\section*{Hirsch--Fye: the commuting-slice assumption and the Hubbard atom}

The Hirsch--Fye weights treat the quadratic and interacting parts of the Hamiltonian as if they commuted within one time slice. Dropping this assumption gives a correction to $\ln Z$ of order $\Delta\tau^2$, proportional to the hybridisation energy.

\subsection*{Model}

Take an impurity orbital $d$ with $n_\sigma=d_\sigma^\dagger d_\sigma$, $\sigma=\pm1$, repulsion $U>0$ and a finite bath. Energies are measured from the chemical potential, and $H=H_0+H_1$ with
\begin{equation}
\begin{aligned}
H_0&=\epsilon\sum_\sigma n_\sigma+\sum_{k\sigma}\epsilon_k c_{k\sigma}^\dagger c_{k\sigma}+H_{\rm hyb},\\
H_{\rm hyb}&=\sum_{k\sigma}t_k\,(d_\sigma^\dagger c_{k\sigma}+c_{k\sigma}^\dagger d_\sigma),\\
H_1&=U(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12).
\end{aligned}
\end{equation}
The inverse temperature is cut into $L\ge2$ slices, $\beta=L\Delta\tau$.

\subsection*{Where the assumption enters}

The first step replaces $Z=\mathrm{Tr}\,e^{-\beta H}$ by
\begin{equation}
Z_{\Delta\tau}=\mathrm{Tr}\left(e^{-\Delta\tau H_0}e^{-\Delta\tau H_1}\right)^L ,
\end{equation}
which equals $Z$ if $[H_0,H_1]=0$. The remaining steps are identities.

$H_1$ equals $-U/4$ on a singly occupied impurity and $+U/4$ otherwise. Comparing both cases gives the Ising decoupling
\begin{equation}
e^{-\Delta\tau H_1}=\tfrac12e^{-\Delta\tau U/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)},
\qquad \cosh\lambda=e^{\Delta\tau U/2}.
\end{equation}
With one field $s_l$ per slice, the free-fermion trace formula yields
\begin{equation}\label{eq:sum}
Z_{\Delta\tau}=\frac{e^{-\beta U/4}}{2^L}\sum_{\{s\}}\prod_\sigma\det O_\sigma,
\qquad O_\sigma=1-Se^{V^\sigma}.
\end{equation}
These matrices carry slice and orbital indices. $V^\sigma$ is diagonal, with $V_l^\sigma=\sigma\lambda s_l$ on the impurity and zero on the bath. The nonzero blocks of $S$ are $S_{l+1,l}=e^{-\Delta\tau K}$ and $S_{1,L}=-e^{-\Delta\tau K}$, where $K$ is the one-particle matrix of $H_0$.

For invertible $O$, let $G=O^{-1}$ have the impurity block $g$; in this sign convention $g_{ll}=\langle dd^\dagger\rangle$ at fixed fields. Two configurations obey $O-O'=(1-O)D$ with $D=e^{V'-V}-1$. Hence $G'-G=G(O-O')G'=(G-1)DG'$ and $GO'=1+(1-G)D$. Since $D$ vanishes on the bath, the Dyson equation closes on the impurity:
\begin{equation}\label{eq:dyson}
g'=g+(g-1)\left(e^{V'-V}-1\right)g'.
\end{equation}
Flipping $s_l$ leaves one nonzero entry in $D$, so the weight ratio $\prod_\sigma\det(G_\sigma O'_\sigma)$ is
\begin{equation}\label{eq:flip}
R=\prod_\sigma\left[1+(1-g^\sigma_{ll})\left(e^{V_l^{\prime\sigma}-V_l^\sigma}-1\right)\right],
\qquad V_l^{\prime\sigma}-V_l^\sigma=-2\sigma\lambda s_l .
\end{equation}
Equations \eqref{eq:dyson} and \eqref{eq:flip} thus hold at any $\Delta\tau$, for the ensemble defined by $Z_{\Delta\tau}$.

\subsection*{The first correction}

By cyclicity of the trace, each slice can be replaced by
\begin{equation}
e^{-\Delta\tau H_1/2}e^{-\Delta\tau H_0}e^{-\Delta\tau H_1/2}=e^{-\Delta\tau H_{\rm eff}} .
\end{equation}
Reversing the sign of $\Delta\tau$ inverts this product, so $H_{\rm eff}$ is even in $\Delta\tau$. Matching both sides through third order gives $H_{\rm eff}=H+\Delta\tau^2C+\mathcal O(\Delta\tau^4)$, with
\begin{equation}
C=\tfrac1{12}[H_0,[H_0,H_1]]-\tfrac1{24}[H_1,[H_1,H_0]] .
\end{equation}
To first order in this perturbation, $\ln Z$ changes by $-\beta\Delta\tau^2\langle C\rangle$, where the average is thermal with respect to $H$. In that ensemble $\langle[H,[H_0,H_1]]\rangle=0$, so the two double commutators have equal averages and $\langle C\rangle=\langle[H_1,[H_1,H_0]]\rangle/24$.

$H_1$ commutes with $H_0-H_{\rm hyb}$. Each term of $H_{\rm hyb}$ changes the impurity occupation by one, and therefore changes $H_1$ by $\pm U/2$. The double commutator multiplies each matrix element by the square of this change, so $[H_1,[H_1,H_0]]=(U^2/4)H_{\rm hyb}$. At fixed $\beta$,
\begin{equation}\label{eq:corr}
\delta\equiv\ln\frac{Z_{\Delta\tau}}{Z}
=-\frac{\beta\,\Delta\tau^2U^2}{96}\,\langle H_{\rm hyb}\rangle+\mathcal O(\Delta\tau^4).
\end{equation}

\subsection*{Size for the isolated atom}

The atom has $H_{\rm hyb}=0$, so the correction is zero. The higher orders vanish too, because $[H_0,H_1]=0$.

The field sum confirms this. With $K=\epsilon$ and $M=\sum_l s_l$, the determinant is $\det O_\sigma=1+e^{-\beta\epsilon+\sigma\lambda M}$. The uniform average of $e^{\pm\lambda M}$ over the fields is $\cosh^L\lambda=e^{\beta U/2}$, and Eq.~\eqref{eq:sum} becomes
\begin{equation}
Z_{\Delta\tau}=e^{-\beta U/4}\left(1+e^{-2\beta\epsilon}\right)+2e^{\beta U/4-\beta\epsilon}=Z
\end{equation}
for every $L$. For $\epsilon=0$, $\beta U=16$ and $L=16$, the coupling is $\lambda=1.085$. The field sum gives 109.233, and the four atomic states give 109.233. The atom therefore checks $\lambda$ and the updates without time-step bias, but it cannot reveal the term in Eq.~\eqref{eq:corr}.

\subsection*{Size with one bath level}

Couple the atom at $\epsilon=0$ to one level at zero energy with amplitude $t$. Of the sixteen states, six are annihilated by $H_{\rm hyb}$, three at each energy $\pm U/4$. The others form five blocks
\begin{equation}
\begin{pmatrix}U/4&h\\h&-U/4\end{pmatrix}.
\end{equation}
Four blocks, with one or three electrons, have $h=t$; the two-electron singlet block has $h=2t$. With $E_j=\sqrt{U^2/16+j^2t^2}$,
\begin{equation}\label{eq:dimer}
Z=6\cosh(\beta U/4)+8\cosh\beta E_1+2\cosh\beta E_2 ,
\end{equation}
\begin{equation}
\langle H_{\rm hyb}\rangle=-\frac t\beta\frac{\partial\ln Z}{\partial t}
=-\frac{8t^2}{Z}\sum_{j=1}^2\frac{\sinh\beta E_j}{E_j}.
\end{equation}
In each block the slice matrix has determinant one and trace $2\cosh(\Delta\tau U/4)\cosh(\Delta\tau h)$. The full $Z_{\Delta\tau}$ is therefore Eq.~\eqref{eq:dimer} with $E_j$ replaced by $\tilde E_j$, where
\begin{equation}
\cosh(\Delta\tau\tilde E_j)=\cosh(\Delta\tau U/4)\cosh(j\,\Delta\tau\,t).
\end{equation}
For $\beta U=16$ and an assumed $t/U=0.25$, this model has $\langle H_{\rm hyb}\rangle/U=-0.405$ and the following values of $\delta$.

\begin{center}
\begin{tabular}{ccccc}
$L$ & $\Delta\tau U$ & isolated atom & coupled, Eq.~\eqref{eq:corr} & coupled, full\\
\hline
16 & 1.00 & 0 & 0.06742 & 0.06596\\
32 & 0.50 & 0 & 0.01686 & 0.01676\\
64 & 0.25 & 0 & 0.00421 & 0.00421
\end{tabular}
\end{center}

The leading term exceeds the full value by 2.2\% at $L=16$ and by 0.14\% at $L=64$. For $t\to0$ at fixed $\beta$ and $U$, it reduces to
\begin{equation}
\delta\simeq\frac{\beta\,\Delta\tau^2\,U t^2}{24}\tanh\frac{\beta U}{4},
\end{equation}
so the correction vanishes quadratically in $t$ as the atom is isolated.

The full $\delta$ stays close to the leading term of Eq.~\eqref{eq:corr} as long as $\Delta\tau\,t$ is small, and falls below it as $\Delta\tau\,t$ approaches one. The figure shows both against $t/U$ at $\beta U=16$, for $L=16$ and $L=64$, together with the $t\to0$ form for the coarser step. The leading term follows the $t^2$ law at weak coupling and becomes linear in $t$ at strong coupling, where the singlet block dominates and $\langle H_{\rm hyb}\rangle\simeq-2t$.

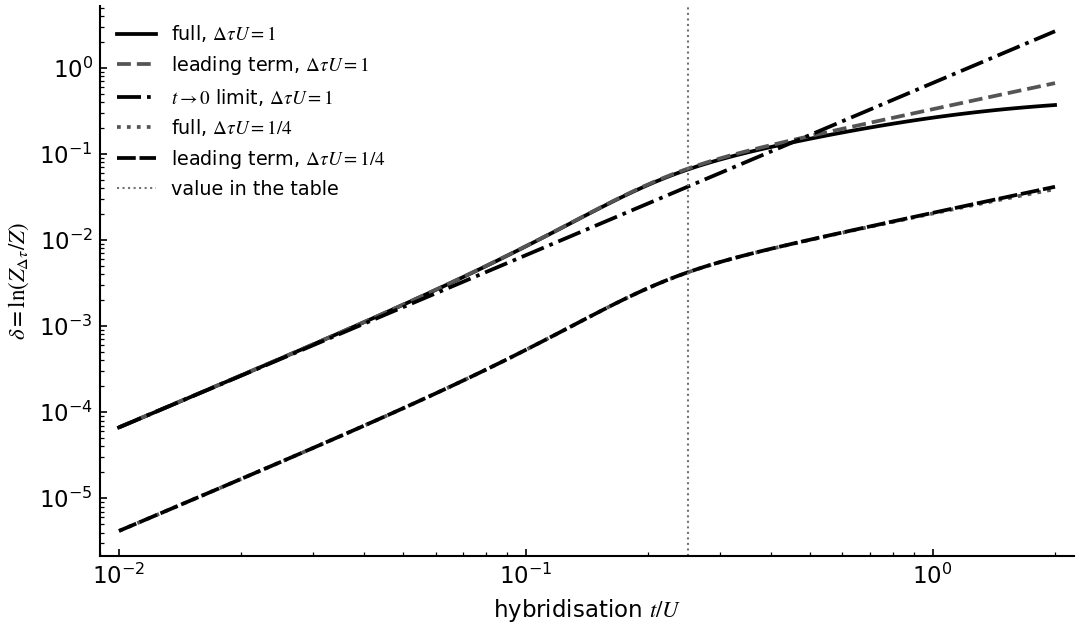

